# The character of a permutation in an N-fold product space

## Setting and conventions

Each of $N$ particles has a complex state space $V$ of finite dimension $n$, with orthonormal basis $|a\rangle$, $a=1,\dots,n$. The product space $V^{\otimes N}$ has the $n^N$ basis states $|a_1\dots a_N\rangle$. A permutation $P$ of the symmetric group $S_N$ moves the content of slot $k$ to slot $P(k)$:

$$\hat P\,|a_1\dots a_N\rangle=|a_{P^{-1}(1)}\dots a_{P^{-1}(N)}\rangle .$$

In a product $PQ$ the factor $Q$ acts first, so $\widehat{PQ}=\hat P\hat Q$. Let $c(P)$ be the number of cycles of $P$, including those of length one. A conjugacy class $C$ consists of the $g_C$ permutations with given cycle lengths, which share the value $c(C)$.

The irreducible representations (irreps) are labelled by partitions $\lambda$ of $N$, with $[N]$ symmetric and $[1^N]$ antisymmetric. Irrep $\lambda$ acts on a space $U_\lambda$ of dimension $d_\lambda$ by matrices $D^\lambda(P)$, which we take real and orthogonal (Young's orthogonal form). Its character is $\chi^\lambda(P)=\operatorname{tr}D^\lambda(P)$.

By Maschke's theorem, $V^{\otimes N}$ is a direct sum of irreps, in which $\lambda$ occurs some number $m_\lambda$ of times. The two statements to be derived are

$$\operatorname{tr}\hat P=n^{c(P)}, \tag{1}$$

$$m_\lambda=\frac1{N!}\sum_C g_C\,\chi^\lambda(C)\,n^{c(C)} . \tag{2}$$

The worked case is the three proton spins of $\mathrm{H_3^+}$, with $n=2$, $N=3$ and one-particle states $\uparrow$ and $\downarrow$.

## Route 1: count the unchanged basis states

### The trace

The operator $\hat P$ sends each basis state to a basis state. A diagonal element is therefore 1 if the state is unchanged and 0 otherwise, and the trace counts the unchanged states.

> **Predict.** Which spin states of $\mathrm{H_3^+}$ are unchanged by the exchange $(12)$? Which are unchanged by the cycle $(123)$?

The exchange requires $a_1=a_2$ and leaves $a_3$ free, which selects $\uparrow\uparrow\uparrow$, $\uparrow\uparrow\downarrow$, $\downarrow\downarrow\uparrow$ and $\downarrow\downarrow\downarrow$. The cycle requires three equal labels, which selects $\uparrow\uparrow\uparrow$ and $\downarrow\downarrow\downarrow$.

In general,

$$\operatorname{tr}\hat P=\sum_{a_1,\dots,a_N}\ \prod_{k=1}^N\delta_{a_k,\,a_{P^{-1}(k)}} .$$

Following the deltas round a cycle forces all labels in that cycle to agree. No delta links different cycles, so each cycle carries one free label with $n$ values. This gives (1).

### The multiplicities

A trace is additive over a direct sum, so

$$n^{c(P)}=\sum_\mu m_\mu\,\chi^\mu(P).$$

> **Predict.** Which operation isolates one $m_\lambda$ from this sum?

For real characters the orthogonality theorem reads

$$\frac1{N!}\sum_P\chi^\lambda(P)\chi^\mu(P)=\delta_{\lambda\mu}.$$

Multiply the previous equation by $\chi^\lambda(P)/N!$ and sum over $P$. The right side becomes $m_\lambda$, and collecting the left side into classes gives (2).

### Three proton spins

The character table of $S_3$, with the traces (1) added, is:

| Class | identity | $(12)$ | $(123)$ |
|---|---|---|---|
| $g_C$ | 1 | 3 | 2 |
| $c(C)$ | 3 | 2 | 1 |
| $n^{c(C)}$ | 8 | 4 | 2 |
| $\chi^{[3]}$ | 1 | 1 | 1 |
| $\chi^{[2,1]}$ | 2 | 0 | −1 |
| $\chi^{[1^3]}$ | 1 | −1 | 1 |

> **Predict.** Can three spins $1/2$ form an antisymmetric state?

Equation (2) with $n=2$ gives

$$m_{[3]}=\frac{n^3+3n^2+2n}{6}=4,$$

$$m_{[2,1]}=\frac{2n^3-2n}{6}=2,$$

$$m_{[1^3]}=\frac{n^3-3n^2+2n}{6}=0.$$

There is no antisymmetric spin state. The dimensions add up to $m_{[3]}+2m_{[2,1]}=8$, which is $n^3$.

### Four spins 1/2

For $S_4$, each entry in the last column below follows from (2): multiply the character by $g_C\,n^{c(C)}$, add along the row and divide by $4!$.

| Class | identity | $(12)$ | $(12)(34)$ | $(123)$ | four-cycle | $m_\lambda$ |
|---|---|---|---|---|---|---|
| $g_C$ | 1 | 6 | 3 | 8 | 6 | |
| $c(C)$ | 4 | 3 | 2 | 2 | 1 | |
| $n^{c(C)}$ | 16 | 8 | 4 | 4 | 2 | |
| $\chi^{[4]}$ | 1 | 1 | 1 | 1 | 1 | 5 |
| $\chi^{[3,1]}$ | 3 | 1 | −1 | 0 | −1 | 3 |
| $\chi^{[2,2]}$ | 2 | 0 | 2 | −1 | 0 | 1 |
| $\chi^{[2,1,1]}$ | 3 | −1 | −1 | 0 | 1 | 0 |
| $\chi^{[1^4]}$ | 1 | −1 | 1 | 1 | −1 | 0 |

Thus

$$V^{\otimes4}=5\,[4]\oplus3\,[3,1]\oplus[2,2],$$

with total dimension $m_{[4]}+3m_{[3,1]}+2m_{[2,2]}=16$.

## Route 2: remove one particle at a time

### The trace

Let $E^{(j)}_{ab}$ be the operator $|a\rangle\langle b|$ acting on slot $j$. For $j<N$, the exchange of slots $j$ and $N$ is

$$\widehat{(jN)}=\sum_{a,b}E^{(j)}_{ab}E^{(N)}_{ba}.$$

> **Predict.** What remains of the identity, and of this exchange, after the partial trace $\operatorname{tr}_N$ over slot $N$?

The identity on slot $N$ has trace $n$. In the exchange, $\operatorname{tr}E_{ba}=\delta_{ab}$ leaves $\sum_aE^{(j)}_{aa}$, which is the identity. Hence

$$\operatorname{tr}_N\mathbb 1=n\,\mathbb 1,\qquad \operatorname{tr}_N\widehat{(jN)}=\mathbb 1, \tag{3}$$

where the right sides act on the first $N-1$ slots.

Regard $S_{N-1}$ as the permutations that fix $N$. If $P$ moves $N$, put $j=P^{-1}(N)$; then $Q=P\,(jN)$ fixes $N$. Each $P$ therefore has a unique form

$$P=Q\quad\text{or}\quad P=Q\,(jN),\qquad Q\in S_{N-1},\quad j<N. \tag{4}$$

> **Predict.** In each case, how many cycles does $P$ have beyond those of $Q$ on $N-1$ slots?

In the first case $N$ forms a cycle of its own, so there is one more. In the second, $P$ sends $j$ to $N$ and $N$ to $Q(j)$. This inserts $N$ into an existing cycle, and the count is unchanged.

Since $\hat Q$ does not act on slot $N$, it can be taken outside the partial trace. By (3), $\operatorname{tr}_N\hat P$ equals $n\hat Q$ in the first case and $\hat Q$ in the second. The trace thus gains a factor $n$ when a cycle is added and is unchanged otherwise. For $N=1$ there is one cycle and the trace is $n$, so induction gives (1).

### The multiplicities

On the enlarged space $U_\lambda\otimes V^{\otimes N}$ define

$$\Pi_\lambda=\frac1{N!}\sum_P D^\lambda(P)\otimes\hat P .$$

Multiplying by any $D^\lambda(Q)\otimes\hat Q$ with $Q\in S_N$ reorders the terms of the sum. Every vector in the image of $\Pi_\lambda$ is therefore invariant under the group, and $\Pi_\lambda$ leaves each invariant vector unchanged. It is a projector, and its trace is the number of independent invariant vectors.

> **Predict.** How many invariant vectors does one copy of $U_\mu$ inside $V^{\otimes N}$ contribute?

Write a vector of $U_\lambda\otimes U_\mu$ as a matrix $A$ of coefficients. Invariance means $D^\lambda(P)\,A\,D^\mu(P)^{\mathsf T}=A$, which for orthogonal matrices is

$$D^\lambda(P)\,A=A\,D^\mu(P).$$

By Schur's lemma, $A$ vanishes for $\mu\ne\lambda$ and is a multiple of the identity for $\mu=\lambda$. Each copy of $\lambda$ contributes one invariant vector and the other irreps contribute none. The trace of a tensor product is the product of the traces, so

$$m_\lambda=\operatorname{tr}\Pi_\lambda=\frac1{N!}\sum_P\chi^\lambda(P)\,n^{c(P)},$$

which is (2) after grouping into classes.

### Evaluation without a character table

Let $G_k=\sum_{P\in S_k}D^\lambda(P)\otimes\hat P$ act on $U_\lambda\otimes V^{\otimes k}$, with $G_0=\mathbb 1$. The factorisation (4) gives

$$G_k=G_{k-1}\Big[\mathbb 1+\sum_{j<k}D^\lambda\big((jk)\big)\otimes\widehat{(jk)}\Big].$$

> **Predict.** What does the bracket become when slot $k$ is traced out?

By (3) it becomes $n+X_k$, where $X_k=\sum_{j<k}D^\lambda\big((jk)\big)$ and $X_1=0$. Removing all $N$ slots from $\Pi_\lambda=G_N/N!$ leaves a trace over $U_\lambda$:

$$m_\lambda=\frac1{N!}\operatorname{tr}\big[(n+X_1)(n+X_2)\cdots(n+X_N)\big]. \tag{5}$$

For $\mathrm{H_3^+}$, each exchange is represented by $+1$ in $[3]$ and by $-1$ in $[1^3]$. In $[2,1]$ the exchanges are the reflections of an equilateral triangle,

$$\begin{pmatrix}1&0\\0&-1\end{pmatrix}\ \text{for }(12),\qquad \frac12\begin{pmatrix}-1&\pm\sqrt3\\ \pm\sqrt3&1\end{pmatrix}\ \text{for }(23)\text{ and }(13),$$

with the upper sign for $(23)$. Then $X_2=\operatorname{diag}(1,-1)$ and $X_3=\operatorname{diag}(-1,1)$, and (5) gives

$$m_{[3]}=\frac{n(n+1)(n+2)}6=4,$$

$$m_{[2,1]}=\frac{2n(n+1)(n-1)}6=2,$$

$$m_{[1^3]}=\frac{n(n-1)(n-2)}6=0.$$

These are the polynomials of Route 1 in factorised form.

The one-particle dimension $n$ is varied in the plot of the three multiplicities at fixed $N=3$; the polynomials are drawn as continuous curves, but only their values at integer $n$ count irreps. At $n=1$ only the symmetric irrep occurs. At the marked value $n=2$ of the proton spins the mixed irrep is present as well, while the antisymmetric curve passes through zero: $[1^3]$ first occurs at $n=3$, where each particle can take a different state.

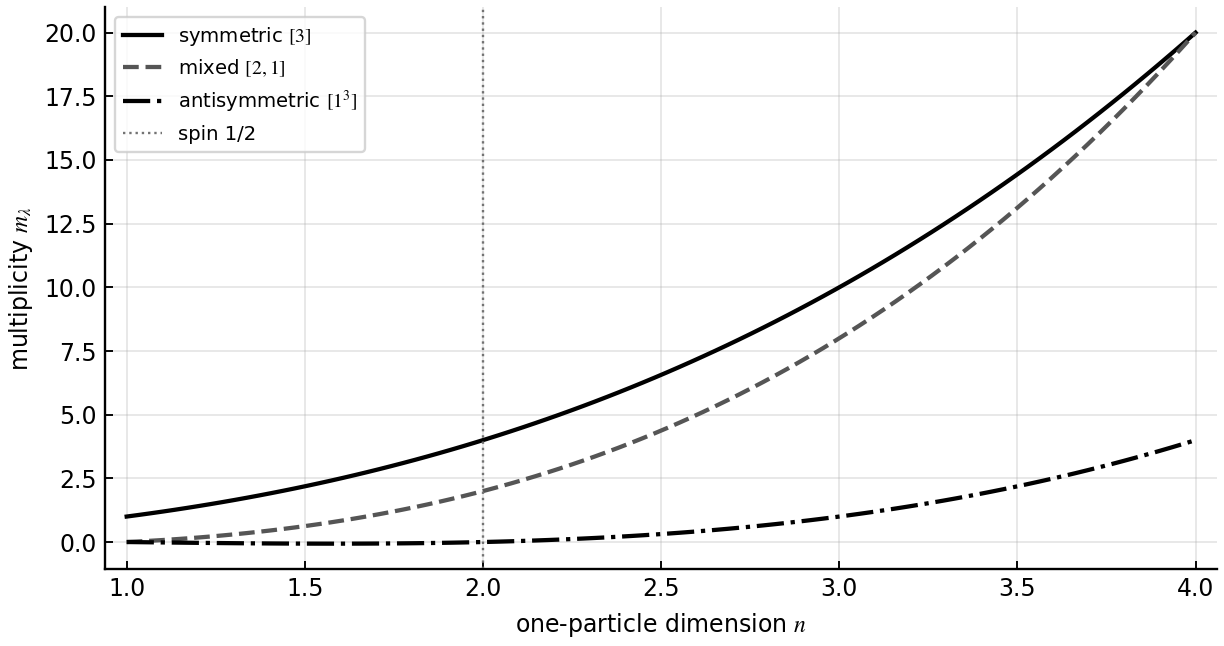

For general $N$, take the Young diagram of $\lambda$, with $\lambda_r$ boxes in row $r$. Its $d_\lambda$ standard tableaux are the fillings with $1,\dots,N$ that increase along rows and down columns. The Jucys–Murphy theorem states that the $X_k$ are simultaneously diagonal in a basis labelled by these tableaux, with eigenvalue $s-r$ when $k$ stands in row $r$ and column $s$. Each tableau uses every box once, so (5) becomes

$$m_\lambda=\frac{d_\lambda}{N!}\prod_{(r,s)\in\lambda}(n+s-r). \tag{6}$$

> **Predict.** What happens if the diagram has more than $n$ rows?

The first box of row $n+1$ supplies a factor zero, so the irrep is absent. For four spins $1/2$ this removes $[2,1,1]$ and $[1^4]$, and the others give

$$m_{[4]}=\frac{1\,(2\cdot3\cdot4\cdot5)}{4!}=5,$$

$$m_{[3,1]}=\frac{3\,(2\cdot3\cdot4\cdot1)}{4!}=3,$$

$$m_{[2,2]}=\frac{2\,(2\cdot3\cdot1\cdot2)}{4!}=1.$$

## Spin weights of H₃⁺

Take the protons as fermions, so that the total state is multiplied by $\operatorname{sgn}P$ under a proton permutation. Let the remaining, spatial factor of the wavefunction belong to a multiplet that carries the irrep $\mu$.

> **Predict.** How many allowed total states does each kind of multiplet give?

The allowed states are the invariant vectors of $\operatorname{sgn}(P)\,D^\mu(P)\otimes\hat P$. By the projector argument their number is $m_{\mu'}$, where $\mu'$ is the irrep with character $\operatorname{sgn}(P)\chi^\mu(P)$. The table for $S_3$ shows that the sign interchanges $[3]$ and $[1^3]$ and leaves $[2,1]$ unchanged. A spatial multiplet $[1^3]$ therefore gives 4 allowed states, a multiplet $[2,1]$ gives 2, and a multiplet $[3]$ gives none.

## What each route assumes

**Both routes** take $N$ copies of one complex space of finite dimension, permuted without extra signs. They work in the full product space, before any symmetrisation, and use Maschke's theorem to decompose it. No Hamiltonian enters, and the antisymmetry postulate is an additional premise of the spin weights.

**Route 1** uses a product basis that the permutations map onto itself, which turns the trace into a count. It takes character orthogonality as known in order to reach (2), and it takes the character table as input for the numerical multiplicities.

**Route 2** uses the partial traces (3) and the factorisation (4) to reach (1). It reaches (2) through Schur's lemma, with real orthogonal irrep matrices. Evaluating (5) requires the matrices of the exchanges, and the product (6) requires the Jucys–Murphy theorem and the dimension $d_\lambda$ in their place.